# When do two trap configurations count as one?

A model gate-oxide trap has three states. In $A$ and $B$ it holds an electron, in two different atomic configurations; in $E$ it is empty. Can the total occupied fraction $A+B$ obey a rate law of its own?

## The model

Let $c=(A,B,E)^T$ hold the state fractions of many independent, identical traps, with $A+B+E=1$. All transitions are first order with constant coefficients:

- $A\to B$ with $k_{AB}$, and $B\to A$ with $k_{BA}$
- emission $A\to E$ with $e_A$, and $B\to E$ with $e_B$
- capture $E\to A$ with $s_A$, and $E\to B$ with $s_B$

With $s=s_A+s_B$ and the convention $\dot c=-Kc$,

$$K=\begin{pmatrix}k_{AB}+e_A&-k_{BA}&-s_A\\-k_{AB}&k_{BA}+e_B&-s_B\\-e_A&-e_B&s\end{pmatrix},\qquad M=\begin{pmatrix}1&1&0\\0&0&1\end{pmatrix}.$$

The lump is $y=Mc=(A+B,\,E)^T$. It *closes* if $\dot y$ is a function of $y$ alone for all allowed $c$.

**Predict:** which rate constants must be equal for closure? Must $k_{AB}$ equal $k_{BA}$?

## Closure in the model

Multiplication gives

$$MK=\begin{pmatrix}e_A&e_B&-s\\-e_A&-e_B&s\end{pmatrix}.$$

The exchange terms have cancelled. A product $K'M$ has equal first and second columns, so $MK=K'M$ requires $e_A=e_B=e$. Neither the exchange nor the capture constants need be equal. Then

$$K'=\begin{pmatrix}e&-s\\-e&s\end{pmatrix},\qquad \lambda'=0,\; e+s.$$

**Predict:** $K$ has three eigenvalues. Which motion belongs to the one that $K'$ lacks?

Try $v=(1,-1,0)^T$, which moves population from $B$ to $A$. It satisfies $Mv=0$, and with $w=k_{AB}+k_{BA}$ one finds $Kv=(e+w)v$. The eigenvalues of $K$ are therefore $0$, $e+s$ and $e+w$; the lump cannot see the last.

## Numbers

Measure rate constants in units of a reference rate $k_0$ and times in $1/k_0$. The assumed values are $k_{AB}=$ 6, $k_{BA}=$ 3, $e=$ 2, $s_A=$ 1 and $s_B=$ 2. They satisfy the detailed-balance condition for the loop, $k_{AB}e_Bs_A=k_{BA}e_As_B$. The nonzero eigenvalues of $K$ are 5.00 and 11.0; that of $K'$ is 5.00.

If every trap starts occupied, $y_1=A+B$ follows

$$y_1(t)=\frac{s}{e+s}+\frac{e}{e+s}\,e^{-(e+s)t}.$$

For equal emission constants, detailed balance gives $k_{AB}=ws_B/s$ and $k_{BA}=ws_A/s$. Inserting these in the rate equations shows that $z=(s_BA-s_AB)/s$ obeys $\dot z=-(e+w)z$. Hence

$$A=\frac{s_A}{s}y_1+z,\qquad B=\frac{s_B}{s}y_1-z,\qquad z(t)=z(0)e^{-(e+w)t}.$$

**Predict:** start with all traps in $A$, then with all in $B$. Which columns below differ?

At $t=$ 0.2:

| Start | $A$ | $B$ | $A+B$ |
|---|---|---|---|
| all $A$ | 0.323 | 0.424 | 0.747 |
| all $B$ | 0.212 | 0.535 | 0.747 |

The configurations remember the start, but their sum does not distinguish the two.

Time $t$ is varied in the figure, which shows $A$, $B$ and $A+B$ for both starts, with $k_{AB}=$ 6, $k_{BA}=$ 3, $e=$ 2, $s_A=$ 1 and $s_B=$ 2 held fixed. The two curves for $A$ start far apart and merge, as do the two for $B$. A single curve serves for $A+B$ throughout.

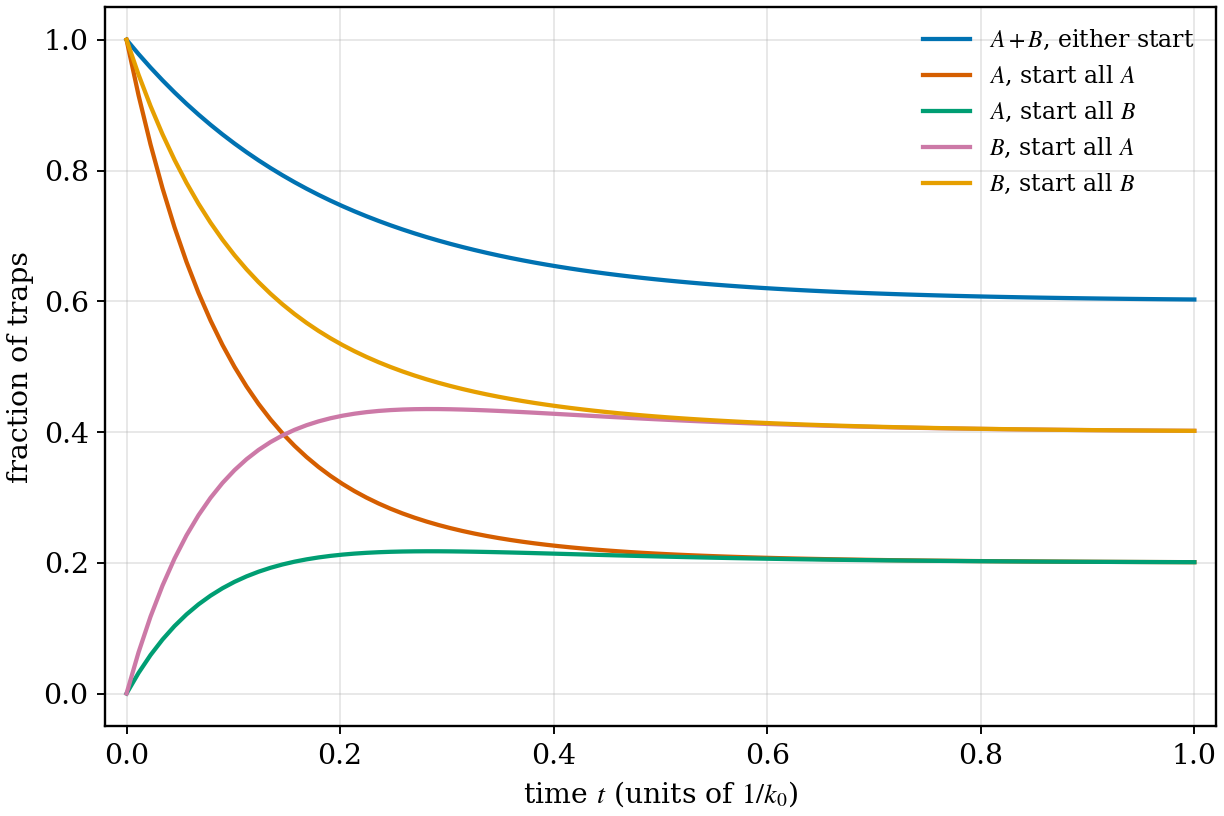

## Breaking the condition

Multiply both $e_B$ and $s_B$ by an assumed factor of 2. Detailed balance survives, but $e_A\ne e_B$. The starts "all $A$" and "all $B$" share $y=(1,0)^T$, yet their initial $\dot y_1$ are $-$2 and $-$4.00. No function of $y$ gives both.

**Predict:** if you form $MKM^+$ anyway, with $M^+=M^T(MM^T)^{-1}$, is its nonzero eigenvalue still one of $K$'s?

It is 8.00, whereas $K$ has 7.76 and 12.2. The inheritance is lost.

## The general statement

Let the allowed $c$ be all sets of nonnegative fractions with sum 1. Let $M$ have full row rank, so $MM^+=I$, and let its row space contain $(1,\dots,1)$, as it does here, where the two rows add up to it. Then $Mv=0$ implies that the components of $v$ sum to zero.

**Wei–Kuo condition.** For $\dot c=-Kc$, the lump closes if and only if $MK=K'M$ for some matrix $K'$.

- If $MK=K'M$, then $\dot y=-K'y$.
- If the lump closes, take any $v$ with $Mv=0$ and a state $c$ with all fractions positive. For small $\epsilon>0$ the state $c+\epsilon v$ is also allowed and has the same $y$. The two states share $\dot y$, so $MKv=0$. Every row of $MK$ then lies in the row space of $M$, which is $MK=K'M$.

Equivalently, the row space of $M$ is invariant under $K^T$. Right multiplication by $M^+$ gives $K'=MKM^+$. If $u^TK'=\lambda u^T$ with $u\neq0$, then $(u^TM)K=\lambda(u^TM)$ with $u^TM\ne0$, so each eigenvalue of $K'$ belongs to $K$.

**Li–Rabitz condition.** For $\dot c=f(c)$, with $f$ continuously differentiable in a neighbourhood of the allowed set and $J=\partial f/\partial c$, closure requires the row space of $M$ to be invariant under $J^T(c)$ for all allowed $c$. Equivalently, $MJ(c)v=0$ whenever $Mv=0$. This is also sufficient: the allowed set is convex, and the condition keeps $Mf$ constant along each segment of fixed $y$.

**Predict:** keep $e_A=e_B$, but let trapped charge slow capture, dividing $s_A$ and $s_B$ by $1+rq$ with $r>0$. Does the lump close for $q=A+B$? For $q=A$?

Use $v=(1,-1,0)^T$, which spans the null space of $M$. For $q=A+B$, $MJv=0$ and the lump closes. For $q=A$,

$$MJv=-\frac{s\,r\,E}{(1+rA)^2}\begin{pmatrix}1\\-1\end{pmatrix},$$

which is nonzero when $E>0$: closure fails, although the emission constants are equal.